Dear colleague,

If $\mathrm{Zn(OH)_4^{2-}}$ is the dominant complex and $\mathrm{Zn(OH)_2}$ is the one that takes up the electrons, the cathodic current at constant potential has order $-2$ in free hydroxide. The exchange current has a different order, $-2+2\alpha_c$. Below I derive both, then follow each parameter to its small and large limits, so that you can see which measured order identifies the discharging complex.

\section*{1. The two orders}

Let $L$ be the free ligand concentration and $c_T$ the total metal concentration. The dominant complex $\mathrm{ML}_p$ converts into the discharging complex $\mathrm{ML}_q$, with $q<p$:
\begin{equation}
\mathrm{ML}_p \rightleftharpoons \mathrm{ML}_q+(p-q)\,\mathrm{L},\qquad
\mathrm{ML}_q+n\,\mathrm{e^-}\rightarrow \mathrm{M}+q\,\mathrm{L}.
\end{equation}
I assume that the first step is at equilibrium, that activity coefficients and temperature are constant, that the metal has unit activity, and that the rate constant of discharge depends on the potential $E$ alone. $E$ is measured against a reference electrode whose potential does not depend on $L$. The cathodic partial current density is
\begin{equation}
|i_c|=nF\,k_E\,c_q,\qquad k_E=k^0\exp\!\left(-\frac{\alpha_c F E}{RT}\right).
\label{eq:rate}
\end{equation}
Here $\alpha_c$ is a constant defined by the slope $-(RT/F)\,d\ln|i_c|/dE$, so the exponent contains $F$ and not $nF$.

In excess ligand $c_p=c_T$, and the equilibrium gives $c_q\propto c_T L^{q-p}$. At constant $E$ and $c_T$ the order is therefore
\begin{equation}
\omega_E\equiv\left(\frac{\partial\ln|i_c|}{\partial\ln L}\right)_{E,c_T}=q-p .
\label{eq:wE}
\end{equation}
The exchange current density $i_0$ is $|i_c|$ at the equilibrium potential, which itself moves with $L$. With a standard concentration $c^\circ$, the Nernst equation reads
\begin{equation}
E_{eq}=E^\circ+\frac{RT}{nF}\ln\frac{c_p\,(c^\circ)^{p-1}}{L^p},
\qquad
\frac{\partial E_{eq}}{\partial\ln L}=-\frac{pRT}{nF}.
\end{equation}
Putting this shift into (\ref{eq:rate}) adds $\alpha_c p/n$ to the order:
\begin{equation}
\omega_0\equiv\left(\frac{\partial\ln i_0}{\partial\ln L}\right)_{c_T}=q-p+\frac{\alpha_c p}{n}.
\label{eq:w0}
\end{equation}
The same substitution gives $i_0$ the order $1-\alpha_c/n$ in $c_T$ at fixed $L$.

For zinc $n=2$ and $p=4$. The candidates are then

\begin{center}
\begin{tabular}{ccc}
discharging complex & $\omega_E$ & $\omega_0$\\ \hline
$\mathrm{Zn(OH)^+}$ & $-3$ & $-3+2\alpha_c$\\
$\mathrm{Zn(OH)_2}$ & $-2$ & $-2+2\alpha_c$\\
$\mathrm{Zn(OH)_3^-}$ & $-1$ & $-1+2\alpha_c$\\
$\mathrm{Zn(OH)_4^{2-}}$ & $0$ & $2\alpha_c$
\end{tabular}
\end{center}

Raising $q$ by one and lowering $\alpha_c$ by $n/p=1/2$ leaves $\omega_0$ unchanged. An exchange-current order thus fixes $q$ once $p$ and $\alpha_c$ are known, whereas $\omega_E$ needs only $p$. If $p$ is in doubt, the difference $\omega_0-\omega_E=\alpha_c p/n$ supplies it.

\section*{2. Dimensional analysis}

To see how the excess-ligand limit is reached, take a model solution that contains the complexes with two, three and four hydroxides. Their stepwise formation constants are
\begin{equation}
K_3=\frac{c_3}{c_2L},\qquad K_4=\frac{c_4}{c_3L}.
\end{equation}
The quantities $c_T$, $L$, $1/K_3$ and $1/K_4$ share one dimension, amount per volume, and so form three independent dimensionless groups:
\begin{equation}
\lambda=L\sqrt{K_3K_4},\qquad a=\sqrt{K_3/K_4},\qquad \varepsilon=c_T/L .
\end{equation}
The mass balance $c_T=c_2+c_3+c_4$ becomes
\begin{equation}
c_2=\frac{c_T}{S},\qquad S=1+a\lambda+\lambda^2 .
\label{eq:S}
\end{equation}
At given free ligand the dimensionless current $|i_c|/(nFk_Ec_T)=1/S$ depends on $\lambda$ and $a$. The ratio $\varepsilon$ enters when the ligand is counted as added base, and transport will bring in ratios of velocities.

The mean number of ligands per metal is
\begin{equation}
\nu=\frac{2+3a\lambda+4\lambda^2}{S}=3+\frac{\lambda^2-1}{S}.
\label{eq:nu}
\end{equation}
Differentiating $\ln(1/S)$ gives $2-\nu$. The Nernst equation written for $\mathrm{Zn(OH)_2}$ contains $c_2/L^2$, whose order is $-\nu$. Hence
\begin{equation}
\omega_E=2-\nu,\qquad \omega_0=2-\left(1-\frac{\alpha_c}{2}\right)\nu .
\label{eq:general}
\end{equation}
The mean ligand number has taken the place of $p$ in (\ref{eq:wE}) and (\ref{eq:w0}).

\section*{3. Little and much ligand}

Expansion of (\ref{eq:nu}) at fixed $a$ gives
\begin{align}
\lambda\gg1:&\quad \nu=4-\frac{a}{\lambda}+\frac{a^2-2}{\lambda^2}+\dots,\label{eq:large}\\
\lambda\ll1:&\quad \nu=2+a\lambda+(2-a^2)\lambda^2+\dots
\end{align}
The constant-potential order therefore runs from $0$ at low hydroxide to $-2$ at high hydroxide. Since $a/\lambda=1/(K_4L)$, the first correction at high hydroxide measures the remaining $\mathrm{Zn(OH)_3^-}$.

At $\lambda=1$ equation (\ref{eq:nu}) gives $\nu=3$ for every $a$, so the midpoint lies at $L_*=1/\sqrt{K_3K_4}$. The width of the crossover depends on $a$ through
\begin{equation}
V\equiv\frac{d\nu}{d\ln L}=\frac{\lambda\,(a+4\lambda+a\lambda^2)}{S^2},
\qquad V(\lambda=1)=\frac{2}{2+a}.
\label{eq:V}
\end{equation}
For $a\ll1$ the order changes in one step, with midpoint slope $1-a/2$ in $\nu$. For $a\gg1$ the step splits in two, at $L=1/K_3$ and $L=1/K_4$. Between them
\begin{equation}
\nu\simeq3+\frac{1}{a}\left(\lambda-\frac1\lambda\right),\qquad \frac1a\ll\lambda\ll a,
\end{equation}
and $\omega_E$ stays near $-1$ although $\mathrm{Zn(OH)_2}$ still discharges. An order of $-1$ thus means $q=2$ when $p=3$ and $q=3$ when $p=4$.

\section*{4. Small and large transfer coefficient}

At high hydroxide $\omega_0=-2+2\alpha_c$. It tends to $-2$ for $\alpha_c\to0$, where the shift of $E_{eq}$ has no effect on the rate, and to $q=2$ for $\alpha_c\to n=2$. It changes sign at
\begin{equation}
\alpha_c=n\left(1-\frac qp\right)=1 .
\end{equation}

At low hydroxide (\ref{eq:general}) gives $\omega_0=\alpha_c$. Because $V>0$, $\omega_0$ falls steadily with $L$ when $\alpha_c<2$. For $0<\alpha_c<1$ it therefore passes through zero once, and $i_0$ has a maximum. Setting $\nu=4/(2-\alpha_c)$ in (\ref{eq:nu}) gives
\begin{equation}
4(1-\alpha_c)\lambda^2-(3\alpha_c-2)a\lambda-2\alpha_c=0,
\end{equation}
with the positive root
\begin{equation}
\lambda_m=\frac{(3\alpha_c-2)a+\sqrt{(3\alpha_c-2)^2a^2+32\alpha_c(1-\alpha_c)}}{8(1-\alpha_c)} .
\label{eq:max}
\end{equation}
Its limits are $\lambda_m\simeq\alpha_c/a$ for $\alpha_c\to0$ and $\lambda_m\simeq a/[4(1-\alpha_c)]$ for $\alpha_c\to1$. On either side of this maximum the exchange current yields orders of opposite sign for one and the same discharging complex.

The exchange-current order $\omega_0$ passes from positive to negative at $\lambda_m=0.537$, whereas the constant-potential order $\omega_E$ is negative throughout and falls from near $0$ to near $-2$. Both orders are plotted from (\ref{eq:general}) against $\lambda=L\sqrt{K_3K_4}$ for discharge of $\mathrm{Zn(OH)_2}$, with the assumed values $a=1.58$ and $\alpha_c=0.5$ held fixed.

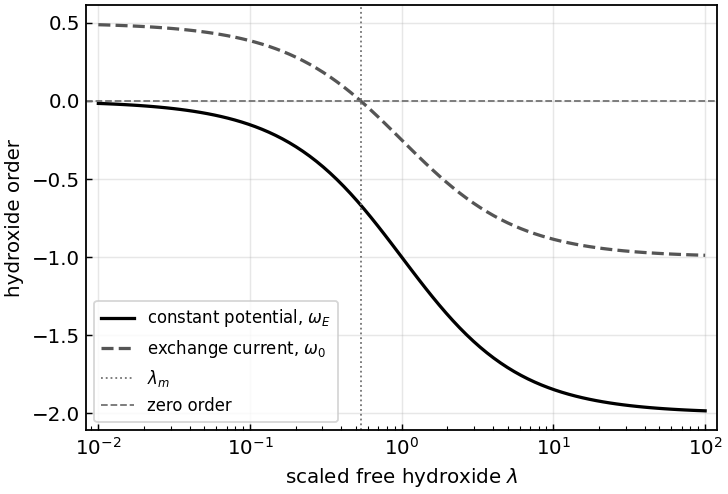

\section*{5. Which ligand concentration, which reference}

Suppose the bath is made by dissolving zinc hydroxide in a strong base of concentration $B$. The metal brings two hydroxides of its own, so
\begin{equation}
B=L+(\nu-2)c_T,\qquad
\frac{d\ln L}{d\ln B}=\frac{1+(\nu-2)\varepsilon}{1+\varepsilon V}.
\label{eq:base}
\end{equation}
An order taken against $B$ at fixed $c_T$ is the true order times this factor. For $\lambda\to\infty$ at fixed $\varepsilon$ the factor is $1+2\varepsilon$, and the constant-potential order appears as $-2(1+2\varepsilon)$. For $\varepsilon\to0$ the true order returns. At $\varepsilon=1/2$ the apparent order is twice the true one.

The reference electrode matters too. A reversible hydrogen electrode in the same bath, at constant hydrogen pressure and water activity, shifts by $-(RT/F)\,d\ln L$. Holding the potential constant against it moves $E$ by that amount, and (\ref{eq:rate}) then gives
\begin{equation}
\omega_{\mathrm{RHE}}=2-\nu+\alpha_c .
\label{eq:rhe}
\end{equation}

\section*{6. Small and large overpotential}

Let $\eta=E-E_{eq}<0$. If the discharge occurs once per overall reaction and the same path runs backwards, the anodic and cathodic partial currents have the ratio $r=\exp(nF\eta/RT)$. At constant $E$ the anodic part has order $q$ and the cathodic part $q-p$. The net current $|i|=|i_c|(1-r)$ then has the order
\begin{equation}
\omega_{net}=q-\frac{p}{1-r}.
\label{eq:net}
\end{equation}
Far from equilibrium $\omega_{net}\simeq q-p-p\,r$. Close to equilibrium, with $\theta=nF\eta/RT\to0^-$,
\begin{equation}
\omega_{net}=\frac p\theta+q-\frac p2+O(\theta),
\end{equation}
which diverges because a change in $L$ moves $E_{eq}$ towards or away from the fixed potential. The order departs from $q-p$ by an amount $\delta$ at
\begin{equation}
\eta_\delta=-\frac{RT}{nF}\ln\left(1+\frac p\delta\right).
\label{eq:eta}
\end{equation}
At constant $\eta$ the net current is $i_0$ times a function of $\eta$. Its order is then $\omega_0$ at every overpotential.

\section*{7. Slow conversion and slow transport}

Now let the conversion of the complexes have a finite rate. Take $\lambda\gg1$, so that $c_2=c_T/\lambda^2$ at equilibrium, and let $\mathrm{Zn(OH)_2}$ bind two hydroxides with the first-order rate constant $\kappa=k_rL^2$. All complexes have the diffusivity $D$, and an inert salt suppresses migration. I take the limit $\varepsilon\to0$, in which the hydroxide set free at the electrode leaves $L$ uniform.

Next to the electrode the dihydroxide obeys
\begin{equation}
D\,\frac{d^2c_2}{dx^2}=\kappa\,(c_2-c_{2,e}),
\end{equation}
where $c_{2,e}$ is its equilibrium value. The solution decays over $\sqrt{D/\kappa}$ and supplies the flux $j=g\,(c_{2,e}-c_{2,0})$, with $g=\sqrt{D\kappa}$ and $c_{2,0}$ the value at the electrode. If this layer is thin against the diffusion layer of thickness $d$, the total metal reaches its edge with $j=m(c_T-c_s)$, where $m=D/d$ and $c_s$ is the concentration there. Across the reaction layer the total metal changes by at most the fraction $1/\lambda^2$, so $c_{2,e}=c_s/\lambda^2$. With $j=k_Ec_{2,0}$ the three steps add like resistances:
\begin{equation}
\frac{c_T}{j}=\underbrace{\frac{\lambda^2}{k_E}}_{A}+\underbrace{\frac{\lambda^2}{g}}_{B_r}+\underbrace{\frac1m}_{C},
\qquad |i|=nFj .
\label{eq:series}
\end{equation}
At constant $E$ the terms scale as $L^2$, $L$ and $L^0$, because $g\propto L$. The order is
\begin{equation}
\omega=-\frac{2A+B_r}{A+B_r+C}.
\label{eq:mixed}
\end{equation}
For slow discharge
\begin{equation}
\omega\simeq-2+\frac{k_E}{g}+\frac{2k_E}{m\lambda^2}.
\label{eq:slow}
\end{equation}
For fast discharge, with $G=C/B_r=g/(m\lambda^2)$,
\begin{equation}
\omega\simeq-\frac{1}{1+G}-\frac{g}{k_E}\,\frac{1+2G}{(1+G)^2}.
\end{equation}
Two cases follow. If $G\gg1$, the order goes from $-2$ to $0$ around $k_E=m\lambda^2$. If $G\ll1$, it first goes to $-1$ around $k_E=g$ and stays there: slow conversion halves the order and imitates discharge of $\mathrm{Zn(OH)_3^-}$. Varying $m$ alone does not expose this case, since for $G\to0$ the current no longer contains $m$. Lowering $|\eta|$ does expose it, because a smaller $k_E$ restores $-2$, provided (\ref{eq:eta}) still leaves room.

\section*{8. Numbers for a model zincate bath}

Take 298.15 K, $c_T=50\ \mathrm{mol\,m^{-3}}$ and free hydroxide $L=1000\ \mathrm{mol\,m^{-3}}$. The following parameters are assumed: $K_3=0.05$ and $K_4=0.02\ \mathrm{m^3\,mol^{-1}}$, $\alpha_c=0.5$, $D=0.001\ \mathrm{mm^2\,s^{-1}}$, $d=0.02$ mm, and $\kappa=10000\ \mathrm{s^{-1}}$ at the stated $L$. The results belong to this model.

The midpoint of the speciation is $L_*=31.6\ \mathrm{mol\,m^{-3}}$, which puts the bath at $\lambda=31.6$ with $a=1.58$. The first correction in (\ref{eq:large}) gives $\nu=3.950$, and the full expression gives $3.951$. The exchange current has its maximum at $L=17.0\ \mathrm{mol\,m^{-3}}$. The orders at the bath composition are

\begin{center}
\begin{tabular}{lc}
quantity held or varied & hydroxide order\\ \hline
constant $E$, free hydroxide, (\ref{eq:general}) & $-1.95$\\
constant $E$, added base, (\ref{eq:base}) & $-2.14$\\
constant potential against RHE, (\ref{eq:rhe}) & $-1.45$\\
exchange current, free hydroxide, (\ref{eq:general}) & $-0.963$
\end{tabular}
\end{center}

If you tolerate an error of $\delta=0.1$ in the order, (\ref{eq:eta}) with $p=4$ asks for an overpotential of $-47.7$ mV or more negative.

For the transport limits, $g=3.16\ \mathrm{mm\,s^{-1}}$ and $m\lambda^2=50\ \mathrm{mm\,s^{-1}}$, hence $G=0.0632$. The reaction layer is 316 nm thick, less than a twentieth of $d$. Conversion thus intervenes before metal transport, and at large $k_E$ the order tends to $-0.941$. The leading correction in (\ref{eq:slow}) reaches $\delta$ at a kinetic current density $nFk_Ec_T/\lambda^2=2.71\ \mathrm{A\,m^{-2}}$, while the limiting current density from (\ref{eq:series}) is $28.7\ \mathrm{A\,m^{-2}}$.

The window for identifying $\mathrm{Zn(OH)_2}$ in this model is therefore bounded on both sides: the overpotential must exceed $|\eta_\delta|$ in magnitude, and the kinetic current density $nFk_Ec_T/\lambda^2$ must stay below $2.71\ \mathrm{A\,m^{-2}}$. Within it, plot $\ln|i|$ at constant $E$ against the logarithm of free hydroxide, and add $\nu$ to the slope. The sum is $q$.